In a model bilayer with opposite Rashba constants $\pm\alpha$ and interlayer hopping $t$, a layer energy difference $U$ splits the lower doublet by $\delta\simeq pU$. Here $p=\alpha k/\Lambda$ is the spin polarization hidden in each layer at wave vector $k$, with $\Lambda=\sqrt{(\alpha k)^2+t^2}$. The parameters are illustrative.

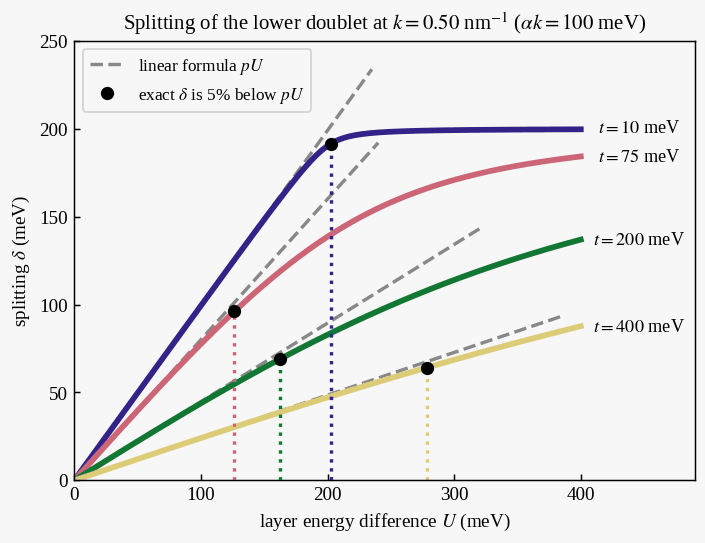

**1. Up to what $U$ is $pU$ good to 5% for all four hoppings?**

The leftmost dot decides: about 125 meV.

**2. From the salmon curve to the yellow one, the slope falls. What happens to the formula's range, and why?**

Follow the dotted lines down to the axis. The leading relative error is $t^2U^2/(8\Lambda^4)$, so 5% is reached at $U\approx0.63\,\Lambda^2/t$. Once $t>\alpha k$, this limit grows with $t$: strong hopping makes the response weak but more nearly linear.

**3. For $t=10$ meV that estimate gives about 640 meV. Why does the dark blue dot come so much earlier?**

It sits at the knee, near $U=2\alpha k$. There the field cancels the Rashba energy difference between the layers for one spin helicity, and its lower state changes layer. Beyond the knee both lower states lie mainly in the same layer, split by nearly $2\alpha k$, the height of the plateau. An error estimate made for small $U$ misses this switch.